# Cooling curve and thermal width of a square flash

**Conventions for Problems 1 to 4.** The wafer fills the half-space $x\ge 0$, and $x$ is the depth below the irradiated face. The conductivity $k$ and the heat capacity per volume $c$ are constants, and $\alpha=k/c$ is the diffusivity. The wafer starts at a uniform temperature, and $\theta(x,t)$ is the rise above it. The flash is absorbed at $x=0$ with a constant flux $q$ (power per area) for $0<t<t_p$ and with zero flux afterwards. Heat leaves the face by conduction into the wafer alone. Time $t$ runs from the start of the flash, and $s=t/t_p$.

## Problem 1. Surface rise during the flash

(a) Show that an energy $H$ per area, deposited at $x=0$ at one instant, produces after an elapsed time $u>0$ the rise

$$g(x,u)=\frac{H}{c\sqrt{\pi\alpha u}}\,e^{-x^2/(4\alpha u)} .$$

(b) Find the surface rise for $0<t\le t_p$ and the rise $\Delta T_p$ at the end of the flash.

### Solution

(a) Differentiation with respect to time gives

$$\frac{\partial g}{\partial u}=g\left(-\frac{1}{2u}+\frac{x^2}{4\alpha u^2}\right).$$

Two differentiations with respect to depth give

$$\frac{\partial^2 g}{\partial x^2}=g\left(-\frac{1}{2\alpha u}+\frac{x^2}{4\alpha^2u^2}\right).$$

Hence $\partial g/\partial u=\alpha\,\partial^2 g/\partial x^2$, which is the heat equation. The slope $\partial g/\partial x=-xg/(2\alpha u)$ vanishes at $x=0$, so no heat crosses the face after the deposition. The stored energy is

$$c\int_0^\infty g\,dx=\frac{H}{\sqrt{\pi\alpha u}}\,\sqrt{\pi\alpha u}=H .$$

As $u\to0$ the rise tends to zero at every $x>0$, while the stored energy stays $H$. The function therefore describes a deposit at the face.

(b) The heat equation is linear, so the rises from successive deposits add. The flash deposits $H=q\,dt'$ between $t'$ and $t'+dt'$. With the elapsed time $u=t-t'$ and $c\sqrt{\alpha}=\sqrt{kc}$, the surface rise is

$$\theta(0,t)=\frac{q}{\sqrt{\pi kc}}\int_0^t\frac{du}{\sqrt u}=2q\sqrt{\frac{t}{\pi kc}} .$$

At $t=t_p$ this becomes

$$\Delta T_p=2q\sqrt{\frac{t_p}{\pi kc}} .$$

During the flash, therefore, $\theta(0,t)=\Delta T_p\sqrt{s}$.

## Problem 2. The cooling curve

Find the surface rise for $t\ge t_p$. Show that the material enters it through $\Delta T_p$ alone, and that the surface is hottest at $t=t_p$.

### Solution

After the flash, the deposits have elapsed times between $t-t_p$ (the last one) and $t$ (the first one). The integral of Problem 1 now runs between these limits:

$$\theta(0,t)=\frac{q}{\sqrt{\pi kc}}\int_{t-t_p}^{t}\frac{du}{\sqrt u}
=\frac{2q}{\sqrt{\pi kc}}\left(\sqrt t-\sqrt{t-t_p}\right).$$

Division by $\Delta T_p$ removes $q$, $k$ and $c$:

$$\boxed{\frac{\theta(0,t)}{\Delta T_p}=\sqrt{\frac{t}{t_p}}-\sqrt{\frac{t}{t_p}-1}\equiv\Theta(s),\qquad s\ge1.}$$

Multiplication and division by the sum of the two roots gives a second form,

$$\Theta(s)=\frac{1}{\sqrt s+\sqrt{s-1}} .$$

Its denominator increases with $s$, so $\Theta$ falls steadily from $\Theta(1)=1$. During the flash the rise $\sqrt s$ increases steadily to the same value. The maximum is thus $\Delta T_p$, reached at $t=t_p$.

## Problem 3. Width at any level and at half maximum

For a fraction $0<f<1$, find the two times at which the surface rise equals $f\,\Delta T_p$, and the interval between them. Evaluate the result at $f=1/2$.

### Solution

On the heating branch $\sqrt s=f$, so

$$s_\uparrow=f^2 .$$

On the cooling branch the two forms of $\Theta$ give a pair of linear equations for the roots:

$$\sqrt s-\sqrt{s-1}=f,\qquad \sqrt s+\sqrt{s-1}=\frac1f .$$

Half their sum is $\sqrt s$, hence

$$s_\downarrow=\frac14\left(\frac1f+f\right)^2 .$$

Both branches are monotonic, so each contains one such time. The interval spent above the level is

$$w(f)=t_p\,(s_\downarrow-s_\uparrow)=\frac{t_p}{4}\left(\frac{1}{f^2}+2-3f^2\right).$$

At half maximum the heating branch gives $t_\uparrow=t_p/4$. On the cooling branch $\sqrt{s_\downarrow}=5/4$, so $t_\downarrow=25t_p/16$. The full width at half maximum is

$$\boxed{t_{\rm FWHM}=\frac{25}{16}t_p-\frac{4}{16}t_p=\frac{21}{16}\,t_p .}$$

Neither $k$, $c$ nor $q$ appears. The thermal pulse is longer than the optical pulse by $5t_p/16$.

## Problem 4. Rates and the late tail

(a) Find the heating and cooling rates of the surface at the level $f$, and compare them at half maximum.

(b) Enclose $\Theta(s)$ between two inverse square roots for $s>1$, and deduce its late form.

### Solution

(a) On the heating branch, $d\sqrt s/ds=1/(2\sqrt s)=1/(2f)$. On the cooling branch,

$$\frac{d\Theta}{ds}=\frac12\left(\frac1{\sqrt s}-\frac1{\sqrt{s-1}}\right)=-\frac{\Theta}{2\sqrt{s(s-1)}} .$$

The linear equations of Problem 3 give $\sqrt s=(1/f+f)/2$ and $\sqrt{s-1}=(1/f-f)/2$. Their product is $(1/f^2-f^2)/4$, so that

$$\frac{d\Theta}{ds}=-\frac{2f^3}{1-f^4} .$$

At $f=1/2$ the surface heats at the rate $\Delta T_p/t_p$ and cools at the rate $4\Delta T_p/(15t_p)$. The ratio of cooling to heating rate is $4/15$ for every material within the model.

(b) Since $\sqrt{s-1}<\sqrt s$, the denominator $\sqrt s+\sqrt{s-1}$ lies between $2\sqrt{s-1}$ and $2\sqrt s$. Therefore

$$\frac{1}{2\sqrt s}<\Theta(s)<\frac{1}{2\sqrt{s-1}} .$$

The ratio of the two bounds tends to 1 as $s\to\infty$, so $\Theta(s)\to 1/(2\sqrt s)$ in ratio. This is the response to the whole energy $qt_p$ deposited at one instant: Problem 1 gives $qt_p/\sqrt{\pi kct}=\Delta T_p/(2\sqrt s)$.

## Problem 5. When is a wafer thick?

Replace the half-space by a slab $0\le x\le d$ whose rear face is insulated. Keep all other premises, and keep $\Delta T_p$ as the name for the half-space peak rise. Let $b=d/\sqrt{\alpha t_p}$.

(a) Find the surface rise during and after the flash.

(b) Find the level to which the surface settles, and state when the half maximum is reached again.

### Solution

(a) The half-space response to a deposit $H$ equals that of an unbounded solid with a deposit $2H$ at $x=0$. The insulated rear face is reproduced by equal deposits at $x=2nd$ for all integers $n$, since this arrangement is symmetric about both $x=0$ and $x=d$. At the irradiated face the deposits $n$ and $-n$ each contribute the factor $e^{-(2nd)^2/(4\alpha u)}$. With $v=u/t_p$, the half-space factor $v^{-1/2}$ is therefore replaced by

$$K_b(v)=\frac{1}{\sqrt v}\left(1+2\sum_{n=1}^{\infty}e^{-n^2b^2/v}\right).$$

The surface rise during the flash is $\Delta T_p F_b(s)$, with $F_b(s)=\frac12\int_0^sK_b(v)\,dv$. Each term integrates to

$$\int_0^s\frac{e^{-a^2/v}}{\sqrt v}\,dv=2\sqrt s\,e^{-a^2/s}-2a\sqrt\pi\,\operatorname{erfc}\frac{a}{\sqrt s},\qquad a>0 .$$

To check this, differentiate the right side: the two terms in $a^2s^{-3/2}e^{-a^2/s}$ cancel and leave the integrand, and the right side vanishes as $s\to0$. With $a=nb$,

$$F_b(s)=\sqrt s+2\sum_{n=1}^{\infty}\left[\sqrt s\,e^{-n^2b^2/s}-nb\sqrt\pi\,\operatorname{erfc}\frac{nb}{\sqrt s}\right].$$

After the flash, the limits of Problem 2 give the rise $\Delta T_p\,[F_b(s)-F_b(s-1)]$. As $b\to\infty$ the sum vanishes at fixed $s$, and the half-space curve returns.

(b) The same response can be expanded in the functions $\cos(n\pi x/d)$, which have zero slope at both faces. At the irradiated face this expansion reads

$$K_b(v)=\frac{\sqrt\pi}{b}\left(1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2v/b^2}\right).$$

Every term of the sum decreases with $v$. Hence $K_b$ decreases towards $\sqrt\pi/b$, and the surface cools steadily after the flash. Its rise stays above the limit

$$\Delta T_\infty=\frac{\sqrt\pi}{2b}\,\Delta T_p=\frac{qt_p}{cd},$$

which is the absorbed energy spread evenly through the slab. The slab's own peak is $\Delta T_pF_b(1)$. The surface returns to half of this peak if and only if

$$\frac{\sqrt\pi}{2b\,F_b(1)}<\frac12 .$$

## Problem 6. Germanium under a millisecond-scale flash

A germanium wafer receives a square flash of 0.8 ms. The required peak rise is 500 K. Use the compiled conductivity $k=$ 58 W/(m K) (Ioffe Institute, listed without a temperature) as a constant, and an assumed heat capacity per volume $c=$ 1.7 J/(cm³ K).

(a) Find the half-maximum times, the thermal width and the time spent above $3/4$ and $9/10$ of the peak rise in the half-space model.

(b) Find the absorbed flux and energy per area, and the heating and cooling rates at half maximum.

(c) Test the half-space model against insulated slabs of thickness 0.7 mm, 0.4 mm and 0.3 mm.

### Solution

(a) Problem 3 needs the pulse length alone:

| Level $f$ | Rising time (ms) | Falling time (ms) | Time above level (ms) |
|---|---:|---:|---:|
| $1/2$ | 0.200 | 1.25 | 1.05 |
| $3/4$ | 0.450 | 0.868 | 0.418 |
| $9/10$ | 0.648 | 0.809 | 0.161 |

The full width at half maximum is thus 1.05 ms. Neither the conductivity nor the assumed heat capacity has entered this number.

(b) Solving the peak formula of Problem 1 for the flux gives

$$q=\frac{\Delta T_p}{2}\sqrt{\frac{\pi kc}{t_p}} .$$

The absorbed flux is 1.56 × 10⁴ W/cm², and the absorbed energy $qt_p$ is 12.4 J/cm². These are results of the model, because they rest on the assumed $c$ and on a constant $k$.

At half maximum the surface heats at $\Delta T_p/t_p=$ 6.25 × 10⁵ K/s. It cools at $4\Delta T_p/(15t_p)=$ 1.67 × 10⁵ K/s.

(c) The model diffusivity is $\alpha=k/c=$ 0.341 cm²/s, and the diffusion length is $\sqrt{\alpha t_p}=$ 0.165 mm. For each slab, the half-maximum times follow from

$$F_b(s_\uparrow)=\tfrac12F_b(1),\qquad F_b(s_\downarrow)-F_b(s_\downarrow-1)=\tfrac12F_b(1).$$

The roots are found numerically with the terms $n\le3$ of the sum. For the thinnest slab at its falling half-maximum time, the term $n=4$ would add 1.5 × 10⁻¹³ to $F_b$. The settled level in the table is $\sqrt\pi/(2bF_b(1))$, a fraction of the slab's own peak.

| Thickness (mm) | $b$ | Peak ratio $F_b(1)$ | Settled level | Width at half maximum (ms) |
|---:|---:|---:|---:|---:|
| 0.7 | 4.24 | 1.0000 | 0.209 | 1.050 |
| 0.4 | 2.42 | 1.0004 | 0.366 | 1.068 |
| 0.3 | 1.82 | 1.0081 | 0.484 | 1.388 |

For the thickest slab, the width differs from $21t_p/16$ by less than one part in ten thousand, so the half-space result serves for it. The width grows as the slab becomes thinner, because heat held back by the rear face delays the fall to half maximum. In the thinnest slab the width exceeds the half-space value by 32.2 percent.

The late tail is different even in the thickest slab. The half-space rise tends to zero, whereas this slab settles at a rise of 105 K. The half-maximum width and the final cooling therefore place separate demands on thickness: the first is met here, while the second fails for any finite insulated slab.

The late tail, which tends to zero in the half-space but to a finite level in a slab, appears when the surface rise is plotted against the time $t-t_p$ after the flash, here for $t_p=$ 0.8 ms and $\Delta T_p=$ 500 K with the same $k$ and $c$ throughout. The curves start almost together, and the thinner the slab, the earlier its curve leaves that of the half-space. The curve of the 0.3 mm slab flattens just below $\Delta T_p/2$, which is why its fall to half maximum is so delayed.

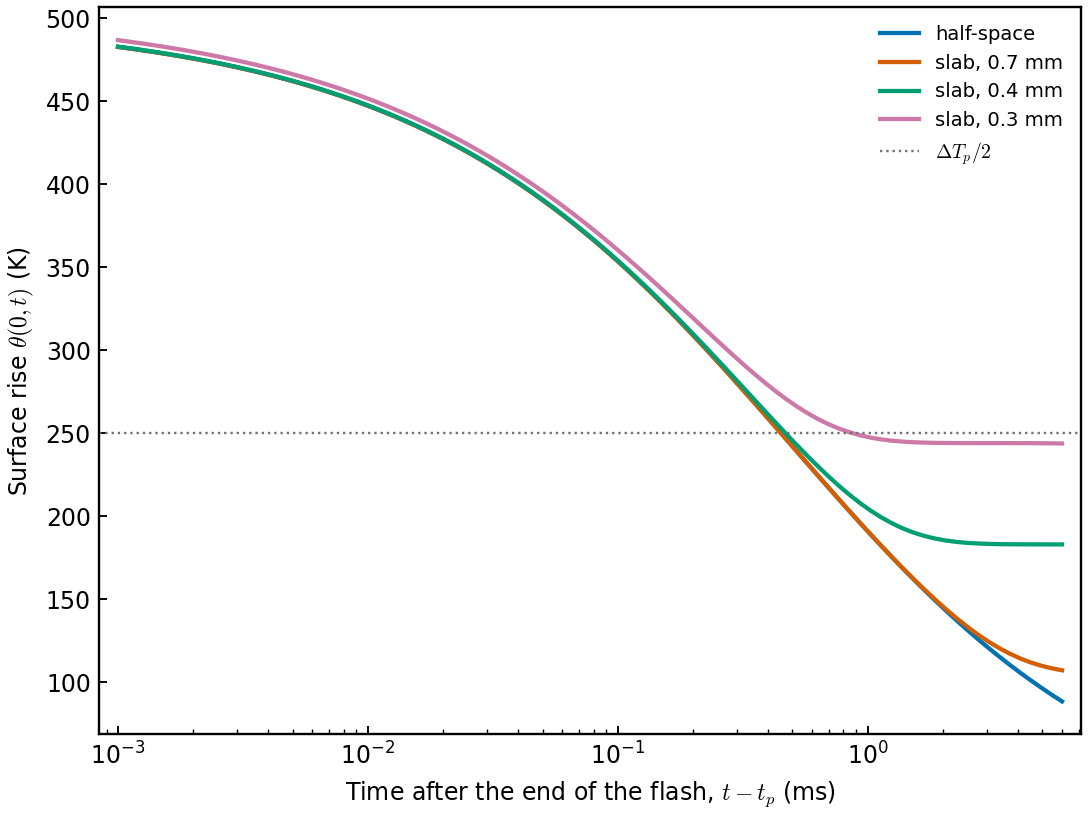

**Final answer.** For the 0.8 ms flash on thick germanium, the surface is above half its peak rise from 0.200 ms to 1.25 ms, and the thermal width is $21t_p/16=$ 1.05 ms.